\section*{Elastic cut-off error for repelling adatoms in kinetic Monte Carlo}

\subsection*{Result}

The substrate is an isotropic, linearly elastic half-space with Young's modulus $E$ and Poisson ratio $\nu$. Each adatom exerts on the surface the tangential force density $f_i=-P\,\partial_i\delta(\mathbf r)$, with $\mathbf r=(x_1,x_2)$ measured from the adatom. The strength $P$ of this isotropic point dipole is an energy, is positive for outward forces, and is taken to be independent of the other adatoms. Two such adatoms at distance $r$ repel with the energy
\begin{equation}\label{eq:pair}
U(r)=\frac{A}{r^3},\qquad A=\frac{P^2}{\pi M},\qquad M=\frac{E}{1-\nu^2}.
\end{equation}

A simulation with cut-off $r_c$ sets $U=0$ for $r>r_c$. Let $W$ be the mean interaction energy of one adatom with all the others, full value minus truncated value. If the others have a uniform mean number $n$ per area everywhere beyond $r_c$, then $W$ equals
\begin{equation}\label{eq:tail}
\Delta=\frac{2n(1-\nu^2)P^2}{E\,r_c}=\frac{2nP^2}{M r_c}.
\end{equation}
The truncated simulation thus places each adatom too low in energy. The total energy per adatom lacks $\Delta/2$, and the chemical potential lacks $\Delta$.

Hops at temperature $T$ are given a rate proportional to $\exp[-(\varepsilon_s-\varepsilon_0)/k_BT]$, with initial energy $\varepsilon_0$. The prefactor and the saddle energy $\varepsilon_s$ are taken to be independent of the other adatoms, and the omitted energy is represented by its mean. Restoring it raises $\varepsilon_0$ by $W$ and multiplies the rate by
\begin{equation}\label{eq:rate}
\Gamma=\exp\frac{W}{k_BT}.
\end{equation}

\subsection*{Question}

Ag adatoms occupy a fraction $\theta=0.05$ of the sites on the (111) face of a thick Pt contact at $T=300$~K, and the cut-off is $r_c=1.4$~nm. The sites form a triangular lattice with an assumed spacing $a=0.28$~nm, so that $n=2\theta/(\sqrt3\,a^2)=0.736$~nm$^{-2}$. The dipole strength has the assumed value $P=2$~eV. All energies below belong to this model.

The cubic crystal is replaced by an isotropic solid with the Voigt bulk and shear moduli
\begin{equation}\label{eq:voigt}
B=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5}.
\end{equation}
Inserting $E=9B\mu/(3B+\mu)$ and $\nu=(3B-2\mu)/(6B+2\mu)$ into the definition of $M$ gives
\begin{equation}\label{eq:compliance}
\frac1M=\frac{1}{4\mu}+\frac{3}{4(3B+\mu)}.
\end{equation}
The $C_{ij}$ in the table are compiled room-temperature values listed by Blaschke; all entries are in GPa.

\begin{center}
\begin{tabular}{lcccccc}
\hline
 & $C_{11}$ & $C_{12}$ & $C_{44}$ & $B$ & $\mu$ & $M$\\
\hline
Pt & 346.7 & 250.7 & 76.5 & 283 & 65.1 & 215\\
Ag & 123.99 & 93.67 & 46.12 & 104 & 33.7 & 104\\
\hline
\end{tabular}
\end{center}

In this reference case $A=0.951$~meV\,nm$^3$, and the omitted energy is $\Delta_0=3.14$~meV. The density $n$ places $N=\pi n r_c^2=4.53$ partners inside the cut-off. How do $W$ and $\Gamma$ respond to each of the following changes, with everything else held fixed?

\begin{enumerate}
\item[(a)] The coverage is doubled.
\item[(b)] The cut-off is doubled.
\item[(c)] The coverage is doubled, and the cut-off is shortened to keep $N$ fixed.
\item[(d)] The dipole strength is raised by one fifth.
\item[(e)] All dipoles are reversed in sign.
\item[(f)] The substrate is given the elastic constants of Ag.
\item[(g)] The adatoms fill a disc of radius $R=4r_c$ at density $n$, and the adatom considered is at its centre.
\item[(h)] The adatoms fill a half-plane at density $n$, and the adatom considered is on its edge.
\item[(i)] The temperature is halved, with the elastic constants and the uniform distribution unchanged.
\end{enumerate}

\subsection*{Answer by reasoning}

By Eq.~\eqref{eq:rate}, $\Gamma$ moves in the same direction as $W$ at fixed temperature, and multiplying $W$ by a factor raises $\Gamma$ to that power.

(a) Every ring beyond the cut-off holds twice as many repelling partners, so $W$ doubles.

(b) The number of partners in a ring of given width grows as $r$, while the energy of each falls as $r^{-3}$. The summed tail therefore falls as $1/r_c$, and $W$ is halved at the price of four times as many partners.

(c) Fixed $N$ means $r_c\propto n^{-1/2}$. The higher density and the shorter cut-off both increase the error, so $W\propto n^{3/2}$ rises by the factor $2\sqrt2$.

(d) The strength enters twice, once in the strain that one adatom produces and once in the coupling of the other to that strain. Hence $W$ rises by the factor $(6/5)^2$.

(e) Both the strain and the coupling change sign. The adatoms still repel, and $W$ is unchanged.

(f) Ag has the smaller $B$ and the smaller $\mu$, so the same forces displace its surface further and $W$ rises. In Eq.~\eqref{eq:compliance}, $1/M$ decreases with each modulus, and dividing both moduli by a common factor multiplies $1/M$ by that factor. The increase of $W$ therefore lies between the factors $\mu_{\rm Pt}/\mu_{\rm Ag}=1.93$ and $B_{\rm Pt}/B_{\rm Ag}=2.72$.

(g) The partners beyond $R$ are absent. Their share is Eq.~\eqref{eq:tail} with $R$ in place of $r_c$, so $W$ falls by the factor $1-r_c/R=3/4$.

(h) Half of the directions lead to no partners, so $W$ is halved. The remaining partners all lie on one side, so the cut-off also removes a mean force directed towards the empty side.

(i) The temperature does not appear in Eq.~\eqref{eq:tail}, so $W$ is unchanged. The exponent in Eq.~\eqref{eq:rate} doubles, and $\Gamma$ rises to its square.

\subsection*{Answer by calculation}

The table evaluates Eq.~\eqref{eq:tail} with the changed inputs, Eq.~\eqref{eq:disc} for (g) and Eq.~\eqref{eq:slope} for (h). The last column follows from Eq.~\eqref{eq:rate}.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $W$ (meV) & Change of $W$ (\%) & $\Gamma$\\
\hline
Reference & 3.14 & $0$ & 1.129\\
(a) Coverage doubled & 6.29 & $+100.0$ & 1.275\\
(b) Cut-off doubled & 1.57 & $-50.0$ & 1.063\\
(c) Coverage doubled, $N$ fixed & 8.89 & $+182.8$ & 1.410\\
(d) Stronger dipoles & 4.53 & $+44.0$ & 1.191\\
(e) Reversed dipoles & 3.14 & $0$ & 1.129\\
(f) Elastic constants of Ag & 6.46 & $+105.6$ & 1.284\\
(g) Centre of a disc & 2.36 & $-25.0$ & 1.095\\
(h) Edge of a half-plane & 1.57 & $-50.0$ & 1.063\\
(i) Temperature halved & 3.14 & $0$ & 1.275\\
\hline
\end{tabular}
\end{center}

In (f) the factor is $M_{\rm Pt}/M_{\rm Ag}=2.06$, inside the predicted interval. In (h) the omitted force is $\Delta_0/(2\pi r_c)=0.357$~meV/nm.

For a uniform density, Eqs.~\eqref{eq:tail} and \eqref{eq:rate} show that keeping $\Gamma-1$ at or below a tolerance $\eta$ requires
\begin{equation}\label{eq:need}
r_c\ge\frac{2nP^2}{M k_BT\ln(1+\eta)}.
\end{equation}
For $\eta=0.01$ the reference case needs at least 17.1~nm, which encloses 677 partners. Doubling the coverage doubles this radius and multiplies the number of partners by eight. Halving the temperature also doubles the radius and multiplies the number by four.

The rate correction $\Gamma-1$ is plotted against the cut-off for the reference case on Pt ($\theta=0.05$, $T=300$~K, $P=2$~eV), for the stronger dipoles of (d), and for doubled coverage or halved temperature, which give the same curve. At large cut-offs all curves fall only as $1/r_c$. The reference curve drops from 12.9\% at 1.4~nm to the tolerance $\eta$ at 17.1~nm, whereas the curve for doubled coverage or halved temperature reaches it only at 34.2~nm.

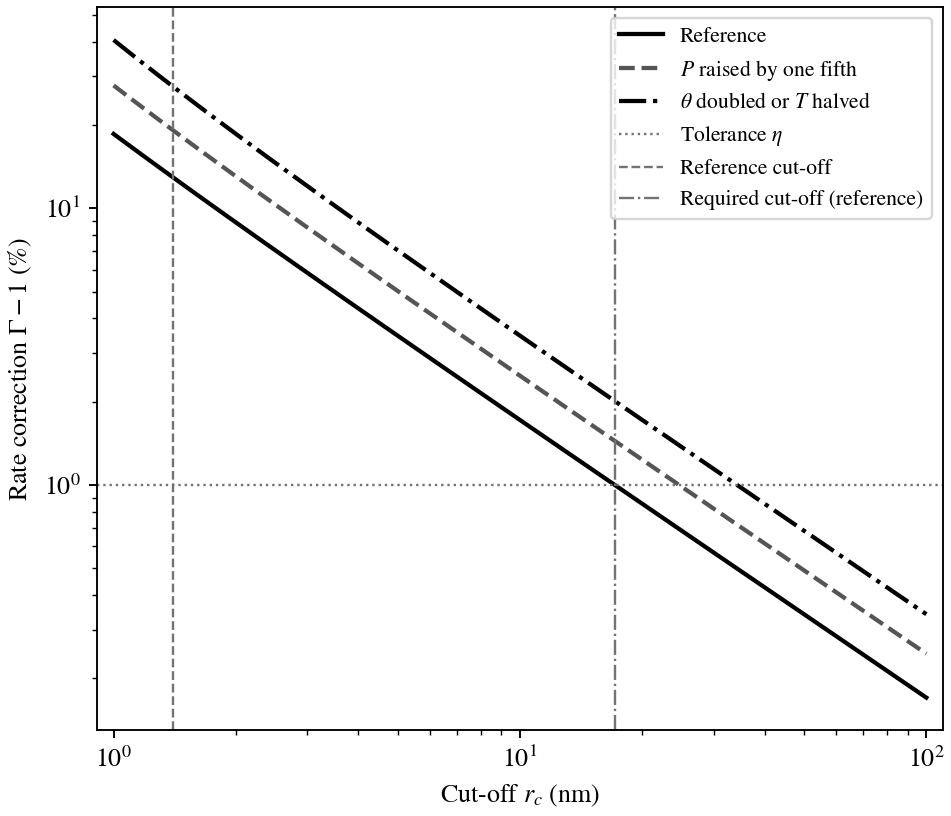

\subsection*{Proof}

\paragraph{Pair energy.}
By Cerruti's solution for the half-space, a tangential point force $F_j$ at the origin produces the tangential surface displacement $G_{ij}F_j$, where
\begin{equation}\label{eq:green}
G_{ij}(\mathbf r)=\frac{1+\nu}{\pi E}\left[(1-\nu)\frac{\delta_{ij}}{r}+\nu\,\frac{x_ix_j}{r^3}\right].
\end{equation}
Indices run over the two surface directions, and repeated indices are summed. In two dimensions $\partial_j(x_ix_j/r^3)=0$ and $\partial_i(1/r)=-x_i/r^3$ for $r>0$. The dipole therefore produces
\begin{equation}\label{eq:field}
u_i=-P\,\partial_jG_{ij}=\frac{P}{\pi M}\frac{x_i}{r^3},\qquad
\partial_iu_i=-\frac{P}{\pi M r^3}.
\end{equation}
At mechanical equilibrium the strain energy and the potential energy of the forces add up to $-\frac12\int f_iu_i\,d^2r$. For two adatoms the two cross terms are equal by Betti's reciprocal theorem. Integration by parts then gives
\begin{equation}\label{eq:cross}
U=-\int f^{(2)}_iu^{(1)}_i\,d^2r=-P\,\partial_iu^{(1)}_i=\frac{P^2}{\pi M r^3},
\end{equation}
with the divergence taken at the second adatom. This is Eq.~\eqref{eq:pair}.

\paragraph{Omitted tail.}
For a uniform density between $r_c$ and $R$,
\begin{equation}\label{eq:disc}
W=\int_{r_c}^{R}\frac{A}{r^3}\,2\pi n r\,dr=\frac{2\pi An}{r_c}\left(1-\frac{r_c}{R}\right)=\Delta\left(1-\frac{r_c}{R}\right).
\end{equation}
The limit $R\to\infty$ gives Eq.~\eqref{eq:tail}. Each pair is shared by two adatoms, so the omitted energy per area is $n\Delta/2=n^2P^2/(Mr_c)$. Its derivative with respect to $n$, the omitted part of the chemical potential, is $\Delta$.

\paragraph{Edge.}
Place the adatom on the empty side at a distance $s$ from the edge, with $0<\xi=s/r_c\le1$. Measure the angle $\varphi$ from the normal that points into the filled half-plane. Along a ray with $|\varphi|<\pi/2$ the omitted partners begin at the larger of $r_c$ and $s/\cos\varphi$, and these two distances are equal at $|\varphi|=\arccos\xi$. Integrating first over $r$ and then over $\varphi$ gives
\begin{equation}\label{eq:edge}
W=An\int_{-\pi/2}^{\pi/2}\min\left(\frac1{r_c},\frac{\cos\varphi}{s}\right)d\varphi
=\frac{\Delta}{\pi}\left[\arccos\xi+\frac{1-\sqrt{1-\xi^2}}{\xi}\right].
\end{equation}
For small $\xi$ the bracket is $\pi/2-\xi+\xi/2+O(\xi^3)$, so
\begin{equation}\label{eq:slope}
W=\Delta\left[\frac12-\frac{\xi}{2\pi}+O(\xi^3)\right].
\end{equation}
On the edge the omitted energy is thus $\Delta/2$, and the omitted force is $-dW/ds=\Delta/(2\pi r_c)$, directed towards the empty side.
\end{document-placeholder}